# Bias-energy window for a required selectivity

Etching a film down to a stop layer places two demands on the ion energy. The energy must be high enough to remove the film, and low enough that the film recedes at least $S$ times as fast as the stop layer. For yields that grow as the square root of the energy above a threshold, the energies that meet both demands form an interval with ends in closed form. This interval is derived twice below: from the sign of a linear function, and by integrating a differential equation for the ratio of the etch rates.

## Model and statement

The setting is a TiN film over an HfO₂ stop layer in a Cl₂ plasma, represented by a model of two materials under the same ion bombardment. The subscript $f$ marks the film and $m$ the stop layer.

The yield $Y$ is the mean number of atoms removed per incident ion, with all atoms of a compound counted alike. The atomic density $n$ is counted in the same way. An ion flux $\Gamma$ removes $\Gamma Y$ atoms per unit area and time, so the surface recedes at the rate

$$R=\frac{\Gamma Y}{n}.\tag{1}$$

At ion energy $E$, the yield of material $i=f,m$ is taken to be

$$Y_i(E)=\begin{cases}0, & E\le E_i,\\ A_i\left(\sqrt{E}-\sqrt{E_i}\right), & E>E_i,\end{cases}\tag{2}$$

with a threshold energy $E_i$ and a coefficient $A_i$. The model has five premises.

1. **Same ions.** Each surface, while exposed, receives the same constant flux $\Gamma>0$ of ions of one kind, at normal incidence and with a single energy $E$.
2. **Threshold yields.** Equation (2) holds with positive constants $A_i$ and $E_i$. There is no etching without ions and no deposition.
3. **Equal densities.** Both materials have the same atomic density $n$.
4. **Ordered thresholds.** The film has the lower threshold, $E_f<E_m$.
5. **Target above the coefficient ratio.** The required selectivity satisfies $S>A_f/A_m$.

The selectivity is $s=R_f/R_m$ wherever $R_m>0$. To cover the energies at which the stop layer does not etch, the requirement is written without a division:

$$R_f>0\quad\text{and}\quad R_f\ge S R_m.\tag{3}$$

**Result.** Under premises 1 to 5, requirement (3) is equivalent to

$$E_f<E\le E_{\max},\qquad \sqrt{E_{\max}}=\frac{S A_m\sqrt{E_m}-A_f\sqrt{E_f}}{S A_m-A_f}.\tag{4}$$

Three abbreviations are used throughout:

$$r=\frac{A_f}{A_m},\qquad D=SA_m-A_f=A_m(S-r),\qquad \Delta=\sqrt{E_m}-\sqrt{E_f}.$$

Premise 4 says that $\Delta>0$, and premise 5 says that $D>0$.

To convert energy into bias, take singly charged ions that start from rest at the plasma potential $V_p$. Let them cross a collisionless, time-independent sheath to a wafer surface at potential $-V_b$, with both potentials measured from ground. Then $E=e(V_p+V_b)$, where $e$ is the elementary charge. If $V_p$ does not depend on $V_b$, the window (4) becomes

$$\frac{E_f}{e}-V_p<V_b\le\frac{E_{\max}}{e}-V_p.\tag{5}$$

## First derivation: the sign of a linear margin

This route turns the requirement into a statement about the sign of one function. It then solves that inequality on each piece of the energy axis.

### Step 1. Define the margin

By premises 1 and 3, the positive factor $\Gamma/n$ in Eq. (1) is the same for both materials. It cancels from requirement (3), which becomes

$$Y_f>0\quad\text{and}\quad M\ge0,\qquad M=Y_f-SY_m.\tag{6}$$

The margin $M$ is the film yield in excess of the amount that the target demands at that energy.

Put $x=\sqrt{E}$, $x_f=\sqrt{E_f}$ and $x_m=\sqrt{E_m}$. The square root is strictly increasing, so an inequality between energies is equivalent to the same inequality between their roots. In the variable $x$, each yield is zero up to its threshold and linear beyond it. Since $x_f<x_m$, the two thresholds cut the axis into three pieces.

### Step 2. Examine the two lower pieces

For $x\le x_f$ the film yield is zero. The first condition in (6) fails, so these energies are excluded, the threshold $E_f$ included.

For $x_f<x\le x_m$ the film yield is positive and the stop yield is zero. The margin is

$$M=A_f(x-x_f)>0.$$

Both conditions hold, whatever the value of $S$. The margin grows along this piece and reaches $A_f\Delta$ at $x=x_m$.

### Step 3. Solve the inequality on the upper piece

For $x>x_m$ both materials etch, so $Y_f>0$ holds and the sign of the margin decides. Inserting both yields and collecting the terms in $x$ gives

$$M=A_f(x-x_f)-SA_m(x-x_m)=\left(SA_mx_m-A_fx_f\right)-Dx.\tag{7}$$

The condition $M\ge0$ is therefore

$$Dx\le SA_mx_m-A_fx_f.$$

Premise 5 makes $D$ positive, so division by $D$ keeps the direction of the inequality:

$$x\le x_{\max},\qquad x_{\max}=\frac{SA_mx_m-A_fx_f}{SA_m-A_f}.\tag{8}$$

With this definition the margin on the upper piece takes the compact form $M=D(x_{\max}-x)$.

### Step 4. Join the pieces

Equation (8) was obtained for $x>x_m$, so it remains to show that $x_{\max}$ lies on that piece. Subtracting $x_m$ and bringing the terms over the common denominator gives

$$x_{\max}-x_m=\frac{A_f(x_m-x_f)}{D}=\frac{r\Delta}{S-r}>0.\tag{9}$$

The allowed part of the upper piece is thus the nonempty interval $x_m<x\le x_{\max}$. It adjoins the allowed middle piece, and their union is $x_f<x\le x_{\max}$. Both ends are positive, so squaring gives $E_f<E\le E_{\max}$ with $E_{\max}=x_{\max}^2$. Every energy has been classified as passing or failing, which makes the condition both necessary and sufficient. This proves (4).

### The roles of premises 4 and 5

The margin on the upper piece can also be written about the stop threshold:

$$M=A_f\Delta-D(x-x_m).$$

The film enters this piece with a lead $A_f\Delta$, gained between the two thresholds, and the lead is used up at the slope $D$. If premise 5 is dropped and $S\le r$, then $D\le0$ and the lead never shrinks. Every energy above $E_f$ then meets the requirement, and the window has no upper end.

If instead premise 4 is dropped, so that $x_f\ge x_m$ while $D>0$, every energy that etches the film also etches the stop layer. For $x>x_f$ the margin is

$$M=-D(x-x_f)-SA_m(x_f-x_m)<0,$$

and the window is empty. A selectivity above $r$ therefore requires the film to have the lower threshold.

## Second derivation: integrating the loss ratio

This route follows the ratio of the rates as the energy is raised. It finds a differential equation for that ratio and integrates it up to the allowed value, using no result of the first derivation.

### Step 1. Define the loss ratio and its starting value

At $E\le E_f$ the film does not etch, and requirement (3) fails. For $E>E_f$ define the loss ratio

$$q=\frac{R_m}{R_f}=\frac{Y_m}{Y_f},$$

where the second equality uses premises 1 and 3. It is the depth of stop layer lost per unit depth of film etched in the same time. The requirement reads $q\le1/S$.

Between the thresholds $q=0$, so those energies pass. The stop yield rises continuously from zero at $E_m$, where the film yield is already positive by premise 4. Hence $q$ is continuous there, with the starting value $q(E_m)=0$.

### Step 2. Find a quantity that does not change with energy

Above its own threshold, each yield obeys

$$\frac{dY_i}{dE}=\frac{A_i}{2\sqrt{E}},\qquad Y_i(E_i)=0.\tag{10}$$

For $E>E_m$ both slopes apply. The combination

$$W=A_mY_f-A_fY_m\tag{11}$$

then has the derivative

$$\frac{dW}{dE}=\frac{A_mA_f-A_fA_m}{2\sqrt{E}}=0.$$

So $W$ keeps the value that it has at $E_m$. There the stop yield vanishes, and the film yield is the integral of its slope from $E_f$:

$$W=A_m\int_{E_f}^{E_m}\frac{A_f\,dE}{2\sqrt{E}}=A_fA_m\Delta>0.\tag{12}$$

### Step 3. Obtain a closed equation for the ratio

The quotient rule and Eq. (10) give

$$\frac{dq}{dE}=\frac{A_mY_f-A_fY_m}{2\sqrt{E}\,Y_f^2}=\frac{W}{2\sqrt{E}\,Y_f^2}.$$

The right side is positive, so the loss ratio rises strictly with energy above $E_m$. Once it has passed $1/S$ it cannot return, and the allowed energies form a single interval.

To eliminate the film yield, put $Y_m=qY_f$ in Eq. (11):

$$Y_f=\frac{W}{A_m-A_fq}.\tag{13}$$

Since $W$ and $Y_f$ are positive, the denominator is positive too, and $q<1/r$ at every energy. Substituting Eq. (13) into the derivative leaves an equation in $q$ and $E$ alone:

$$\frac{dq}{dE}=\frac{\left(A_m-A_fq\right)^2}{2W\sqrt{E}},\qquad q(E_m)=0.\tag{14}$$

### Step 4. Separate the variables

Move the factors that contain $q$ to one side, and integrate from the starting point with $p$ and $E'$ as integration variables:

$$\int_0^{q}\frac{W\,dp}{\left(A_m-A_fp\right)^2}=\int_{E_m}^{E}\frac{dE'}{2\sqrt{E'}}.\tag{15}$$

The bound $q<1/r$ keeps the pole of the left integrand outside the range of integration. An antiderivative on the left is $W/[A_f(A_m-A_fp)]$. Taking its difference between the limits gives

$$\frac{Wq}{A_m\left(A_m-A_fq\right)}=\sqrt{E}-\sqrt{E_m}.\tag{16}$$

As $q$ goes from $0$ toward $1/r$, the left side rises continuously from zero without bound. Each loss ratio in that range is therefore reached at one finite energy. It also follows that $q\to1/r$ as $E\to\infty$, so the selectivity of the model falls toward $r$ from above.

### Step 5. Stop at the allowed loss

Premise 5 states that $1/S<1/r$, so the allowed value $q=1/S$ is among those reached. Call the energy at which this happens $E_{\max}$. Setting $q=1/S$ in Eq. (16) and inserting $W$ from Eq. (12) gives

$$\sqrt{E_{\max}}=\sqrt{E_m}+\frac{W}{A_m(SA_m-A_f)}=\sqrt{E_m}+\frac{A_f\left(\sqrt{E_m}-\sqrt{E_f}\right)}{SA_m-A_f}.$$

Over the common denominator, the two terms in $A_f\sqrt{E_m}$ cancel:

$$\sqrt{E_{\max}}=\frac{SA_m\sqrt{E_m}-A_f\sqrt{E_f}}{SA_m-A_f}.$$

The loss ratio is zero between the thresholds and rises strictly above $E_m$. It is therefore at most $1/S$ for $E_f<E\le E_{\max}$ and exceeds $1/S$ at higher energies. This proves (4) a second time.

### Rate and sensitivity at the upper end

The film rate increases with energy, so its largest allowed value at fixed flux is reached at $E_{\max}$. Equation (13) gives the film yield there by setting $q=1/S$, and the yield at $E_m$ by setting $q=0$. Their ratio is the rate gain

$$G=\frac{R_f(E_{\max})}{R_f(E_m)}=\frac{A_m}{A_m-A_f/S}=\frac{S}{S-r}.\tag{17}$$

This is the factor in film rate that is won by accepting the permitted stop loss instead of none. It does not depend on the thresholds, and it tends to one as $S\to\infty$.

Equation (14) also gives the response of the selectivity to a drift in energy. Since $s=1/q$, its logarithmic slope at the upper end has the magnitude

$$K=-\left.\frac{d\ln s}{d\ln E}\right|_{E_{\max}}=\left.\frac{E}{q}\frac{dq}{dE}\right|_{E_{\max}}=\frac{D^2\sqrt{E_{\max}}}{2SW}.\tag{18}$$

To first order, a fractional rise in energy lowers the selectivity by $K$ times that fraction.

## A model of TiN over HfO₂ in Cl₂

The following parameters are all assumed. The results that rest on them belong to the model and are not measured properties of TiN, HfO₂ or a chlorine plasma.

| Assumed parameter | Value |
|---|---|
| Film coefficient $A_f$ | 0.1 $\mathrm{eV}^{-1/2}$ |
| Stop coefficient $A_m$ | 0.025 $\mathrm{eV}^{-1/2}$ |
| Film threshold $E_f$ | 20 eV |
| Stop threshold $E_m$ | 50 eV |
| Common atomic density $n$ | 10²³ cm⁻³ |
| Ion flux $\Gamma$ | 10¹⁶ cm⁻² s⁻¹ |
| Plasma potential $V_p$ | 15 V |

The target $S$ follows from a thickness budget. A film of thickness $h$ clears in the time $h/R_f$. Let the stop layer be exposed for a further fraction $\phi$ of that time, the overetch, at the same ion energy. It then loses the depth

$$\delta=R_m\frac{\phi h}{R_f}=\phi hq.\tag{19}$$

Keeping this loss at or below $\delta_{\max}$ is requirement (3) with $S=\phi h/\delta_{\max}$. For a film of 10 nm, an overetch fraction of 0.5 and a permitted loss of 0.25 nm, the target is $S$ = 20. It exceeds $r$ = 4.0, so premise 5 holds.

Equation (8) of the first route gives $E_{\max}$ = 59.6 eV. On the second route, the left integral of Eq. (15), evaluated numerically up to $q=1/S$, is 0.650 $\mathrm{eV}^{1/2}$. Adding $\sqrt{E_m}$ and squaring gives 59.6 eV, the same upper end. By Eq. (5), the bias $V_b$ must exceed 5.0 V and may be at most 44.6 V.

Equations (1), (2) and (19) give the rates and losses across the window and beyond it.

| $E$ (eV) | $R_f$ (nm/s) | $R_m$ (nm/s) | $s$ | $\delta$ (nm) | Requirement |
|---|---|---|---|---|---|
| 35 | 0.144 | 0 | unbounded | 0 | met |
| 55 | 0.294 | 0.00863 | 34.1 | 0.147 | met |
| 59.6 | 0.325 | 0.0162 | 20 | 0.250 | met with equality |
| 75 | 0.419 | 0.0397 | 10.5 | 0.474 | not met |

The film clears in 38.5 s at the stop threshold and in 30.8 s at the upper end, a rate gain of $G$ = 1.25. The sensitivity at the upper end is $K$ = 4.75. To first order, each 1 % of upward drift in energy there costs 4.75 % of the selectivity.

With the yields unchanged, Eqs. (4) and (17) show how the target moves the upper end.

| $S$ | $E_{\max}$ (eV) | $G$ |
|---|---|---|
| 5 | 305 | 5 |
| 10 | 77.5 | 1.67 |
| 20 | 59.6 | 1.25 |
| 100 | 51.5 | 1.04 |

By Eq. (9), $E_{\max}$ grows without bound as $S$ falls toward $r$, and it approaches $E_m$ as $S\to\infty$. Tightening the target thus narrows the window toward the interval between the two thresholds, which stays open for every $S$.

Up to what energy does the film rate stay ahead of the rate that the target demands? The plot compares $R_f$ with $SR_m$ for two targets, with the assumed yields, flux and density held fixed: the film starts to etch at $E_f$ = 20 eV and builds a lead until $SR_m$ leaves zero at $E_m$ = 50 eV. The window ends where the curves cross, at 77.5 eV for $S$ = 10 and already at 59.6 eV for the steeper curve with $S$ = 20.

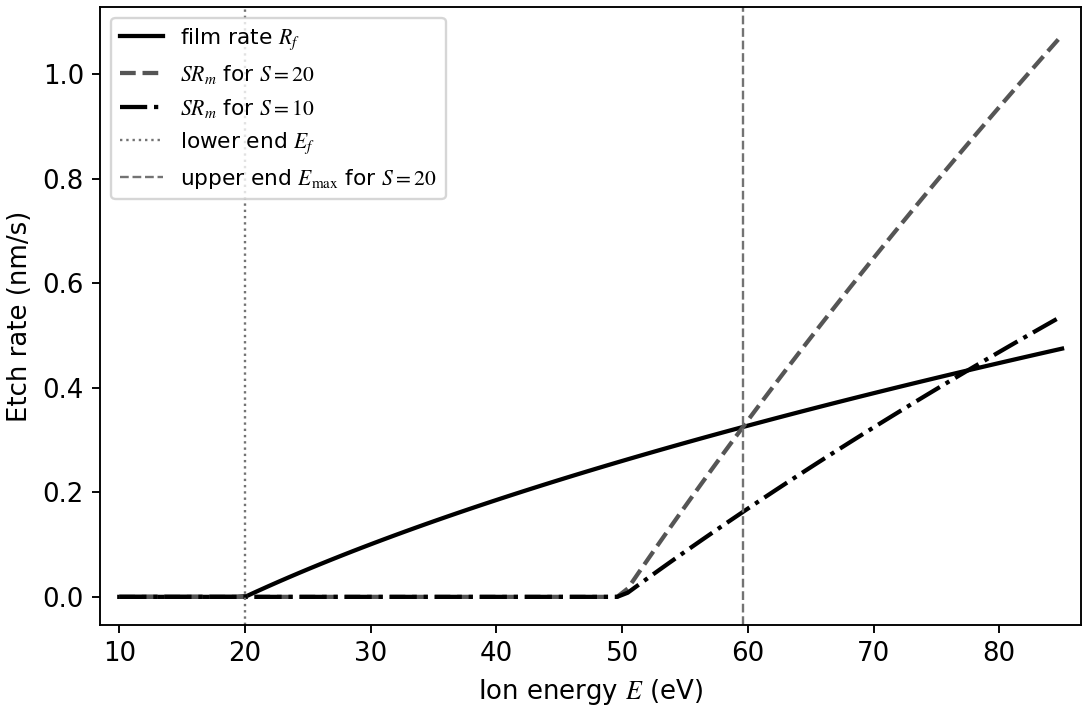

## What each route assumes

### Premises common to both

Both routes start from premises 1 to 5. Their agreement checks the mathematics, while the yield law (2) remains a premise of each. Neither route uses the sheath model, which enters in the conversion (5) from energy to bias.

Premises 1 and 3 let both routes replace the ratio of rates by the ratio of yields. This cancellation is why the flux and the density are absent from the window. With unequal densities $n_f$ and $n_m$, Eq. (1) turns the rate condition into

$$Y_f\ge S'Y_m,\qquad S'=S\,\frac{n_f}{n_m}.$$

Both derivations then go through with $S'$ in place of $S$, provided that $S'>r$. For an assumed density ratio $n_f/n_m$ of 1.25, the upper end of the model window moves down to 57.2 eV.

### What the first route assumes

The first route needs the yields as explicit functions on each piece of the axis, both linear in the same variable. It takes no derivative and needs no prior knowledge that the selectivity is monotonic. Premise 5 fixes the direction of the inequality in Eq. (8), and premise 4 places its solution above the stop threshold in Eq. (9).

The square root enters through its being strictly increasing. If both yields have the form $A_i[g(E)-g(E_i)]$ above threshold, with one strictly increasing function $g$, the same steps with $x=g(E)$ give

$$E>E_f,\qquad g(E)\le\frac{SA_mg(E_m)-A_fg(E_f)}{SA_m-A_f}.$$

Because the margin is linear in the yields, this route also shows what the single energy in premise 1 provides. Let both surfaces receive the same distribution of energies, let each ion contribute its yield (2) independently, and denote the average over ions by angle brackets. The rate condition becomes $\langle M\rangle\ge0$.

For $x\ge x_m$ the margin equals the line $D(x_{\max}-x)$. Between the thresholds the line exceeds the margin by $SA_m(x_m-x)$. For $x\le x_f$ the line is positive and the margin is zero. Averaging therefore gives

$$\langle M\rangle\le D\left(\sqrt{E_{\max}}-\langle\sqrt{E}\rangle\right),\tag{20}$$

with equality when no ion has an energy below $E_m$. The condition $\langle\sqrt{E}\rangle\le\sqrt{E_{\max}}$ is thus necessary for any distribution, and it is sufficient when no ion lies below the stop threshold.

For a case in which it is not sufficient, divide the flux of the model equally between 35 eV and 75 eV. The mean energy is 55 eV and $\langle\sqrt{E}\rangle^2$ is 53.1 eV, both inside the window. The ratio of the averaged rates is nevertheless 14.2, below the target, whereas ions that all have the mean energy give 34.1.

### What the second route assumes

The second route needs local information: the slopes (10) and the starting values at the thresholds. It requires yields that are continuous at their thresholds and differentiable above them. Premise 4 supplies the starting value $q(E_m)=0$ and the positive sign of $W$. Premise 5 keeps the end point $1/S$ short of the pole in Eq. (15), so that the upper end is finite.

Its three conclusions rest on successively stronger conditions. The first is that the window is a single interval. Wherever both yields are positive and differentiable,

$$\frac{dq}{dE}=q\left(\frac{d\ln Y_m}{dE}-\frac{d\ln Y_f}{dE}\right),$$

so it suffices that the stop yield has the larger logarithmic slope. For the law (2) that slope is $1/[2\sqrt{E}(\sqrt{E}-\sqrt{E_i})]$, which is larger for the material with the higher threshold.

The second conclusion is the rate gain (17). It needs the slopes of the two yields to stand in the constant ratio $r$ above $E_m$, which makes $W$ constant and gives Eq. (13). The gain $S/(S-r)$ therefore holds for any common differentiable, strictly increasing $g(E)$ for which the loss ratio reaches $1/S$.

The third conclusion is the position of the upper end on the energy axis. It needs the specific factor $1/(2\sqrt{E})$ in the slopes, whose integrals in Eqs. (12) and (15) produce the square roots in the window (4).